## Problem

I treat a model SrTiO₃ resistive-switching cell whose state is carried by mobile oxygen vacancies. The state counts as changed once the vacancies have moved a root-mean-square distance $L$ along the cell axis. I use this criterion for both loss during storage and writing. The question is how hot the cell must get for the write to be faster than the loss by a prescribed factor $R$, when heating is the sole accelerator.

**Data**

- Vacancy migration barrier, assumed: $W$ = 1.0 eV
- Attempt frequency per neighbouring site, assumed: $\nu$ = 10¹³ s⁻¹
- Displacement that changes the state, assumed: $L$ = 10 nm
- Thermal resistance from the vacancy region to its surroundings, assumed: $R_\mathrm{th}$ = 10⁶ K/W
- Required ratio of retention time to write time: $R$ = 10⁹
- Storage temperature: $T_0$ = 300 K in case 1 and 358 K in case 2
- Lattice constant of cubic SrTiO₃: $a$ = 3.905 Å (compiled room-temperature value, listed by Yubo Zhang 2017)

**Premises**

- The vacancies are dilute and independent. Each hops to any one neighbouring oxygen site at the rate $\Gamma(T)=\nu\,e^{-W/k_BT}$, with $T$ the absolute temperature.
- $W$, $\nu$, $a$ and $L$ are the same at storage and write temperatures.
- The write voltage acts through the temperature alone: I include neither drift nor field lowering of the barrier.
- The vacancy region sits at one steady temperature $T$ throughout the write pulse, and its surroundings stay at $T_0$.

**Find**

1. the time $t(T)$ in which the state changes;
2. the write temperature for case 1;
3. the smallest barrier for which such a temperature exists;
4. the write temperature, times and Joule power for both cases;
5. the factor by which the case 1 write slows if the cell stays 10 K too cold.

## Solution

### 1. Time to change the state

I put Ti at the centre of the cubic cell and O at the face centres. From the oxygen site at $a(\tfrac12,\tfrac12,0)$, the nearest oxygen sites are reached by the vectors

$$a(0,\pm\tfrac12,\pm\tfrac12),\qquad a(\pm\tfrac12,0,\pm\tfrac12).$$

These are eight hops of squared length $a^2/2$, so the total hop rate is $8\Gamma$. The vectors form opposite pairs, and the same holds on the other two oxygen sublattices. The mean of the next hop is therefore zero whatever came before, and the cross terms between different hops average to zero:

$$\langle r^2\rangle = 8\Gamma t\,\frac{a^2}{2}=4\Gamma a^2t .$$

With starting sites spread equally over the three sublattices, the three cube axes are equivalent. The cell axis, taken along one of them, gets one third:

$$\langle x^2\rangle=\tfrac43\,\Gamma a^2 t .$$

Setting this equal to $L^2$ gives

$$t(T)=\tau_0\,e^{W/k_BT},\qquad \tau_0=\frac{3L^2}{4a^2\nu}.$$

The ratio $L^2/a^2$ has no unit and $1/\nu$ is a time, so $\tau_0$ is a time. Its value is 4.92 × 10⁻¹¹ s.

### 2. Write temperature

The retention time is $t(T_0)$ and the write time is $t(T)$. I require

$$R=\frac{t(T_0)}{t(T)}=\exp\!\left[\frac{W}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].$$

The prefactor $\tau_0$ has cancelled, and with it $a$, $L$ and $\nu$. Taking the logarithm,

$$\frac1T=\frac1{T_0}-\frac{k_B\ln R}{W},$$

and hence

$$\boxed{T=\frac{T_0}{1-\dfrac{k_BT_0}{W}\ln R}}$$

For case 1:

- $k_BT_0$ = 25.9 meV
- $\ln R$ = 20.7
- $k_BT_0\ln R$ = 0.536 eV
- denominator: 1 − (0.536 eV)/(1.0 eV) = 0.464
- $T$ = (300 K)/0.464 = **646 K**

The required temperature rise is 346 K.

### 3. Smallest barrier

At fixed $T_0$ the speed-up grows with $T$, but at every finite temperature it stays below its limit for $T\to\infty$:

$$\frac{t(T_0)}{t(T)}<e^{W/k_BT_0}.$$

A finite write temperature therefore exists for $R>1$ if and only if $R<e^{W/k_BT_0}$, that is

$$W>k_BT_0\ln R .$$

In case 1 the barrier must exceed 0.536 eV. The assumed 1.0 eV passes, and its speed-up limit is 6.30 × 10¹⁶. For a barrier below the threshold the boxed formula returns a negative $T$, which I reject: no amount of heating then delivers the ratio.

### 4. Both storage temperatures

In the steady state the Joule power equals the heat flow to the surroundings:

$$P=\frac{T-T_0}{R_\mathrm{th}} .$$

I insert each storage temperature into the formulas above.

| Quantity | Case 1 | Case 2 |
|---|---:|---:|
| Storage temperature $T_0$ | 300 K | 358 K |
| Barrier threshold $k_BT_0\ln R$ | 0.536 eV | 0.639 eV |
| Write temperature $T$ | 646 K | 993 K |
| Retention time $t(T_0)$ | 3.10 × 10⁶ s | 5880 s |
| Write time $t(T)$ | 0.00310 s | 5.88 × 10⁻⁶ s |
| Joule power $P$ | 0.346 mW | 0.635 mW |

For given $W$ and $T_0$, the ratio $R$ fixes the write temperature, whereas the retention time follows from $\tau_0$, $W$ and $T_0$ without $R$.

The write temperature rises by more than the storage temperature does. Subtracting the equation for $1/T$ in case 2 from that in case 1 removes the term in $\ln R$ and leaves

$$T_2-T_1=\frac{T_1T_2}{T_{0,1}T_{0,2}}\,(T_{0,2}-T_{0,1}),$$

where the subscripts 1 and 2 number the cases. The factor in front is 5.97. A storage temperature higher by 58 K thus costs 346 K at the write.

Compared with storage at 300 K, storage at 358 K gives a smaller speed-up at every write temperature, so the required ratio is reached only at 993 K instead of 646 K. The figure shows this speed-up $t(T_0)/t(T)$ against the write temperature $T$, with the barrier held at $W$ = 1.0 eV. Both curves flatten as $T$ rises, which makes each further factor in speed cost more heating.

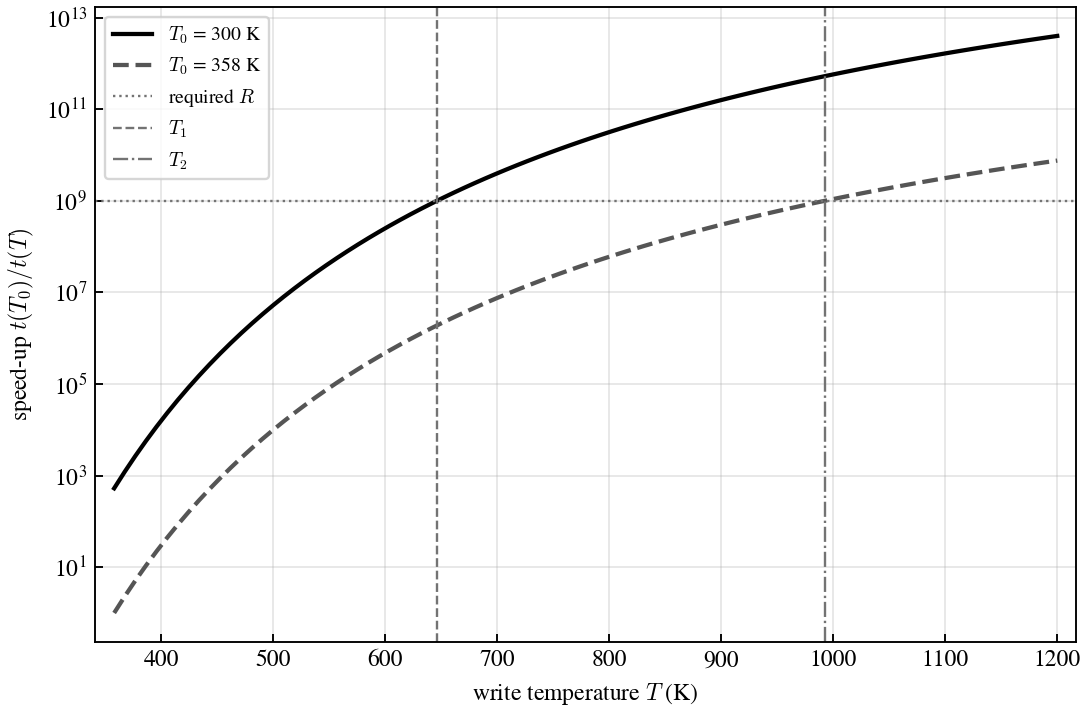

### 5. A write that stays too cold

Let the case 1 cell reach $T-\delta$ instead of $T$, with $\delta$ = 10 K. From $t(T)$,

$$\frac{t(T-\delta)}{t(T)}=\exp\!\left[\frac{W}{k_B}\left(\frac1{T-\delta}-\frac1T\right)\right]=\exp\!\left[\frac{W\delta}{k_BT(T-\delta)}\right].$$

The exponent is energy over energy, and its value is 0.282. The write takes 1.33 times as long, so the achieved ratio drops from 10⁹ to 7.54 × 10⁸.

## Result

For the model cell stored at 300 K, a retention-to-write ratio of 10⁹ by heating alone needs a write temperature of **646 K** and, with the assumed thermal resistance, a Joule power of **0.346 mW**. For storage at 358 K the two values are **993 K** and **0.635 mW**.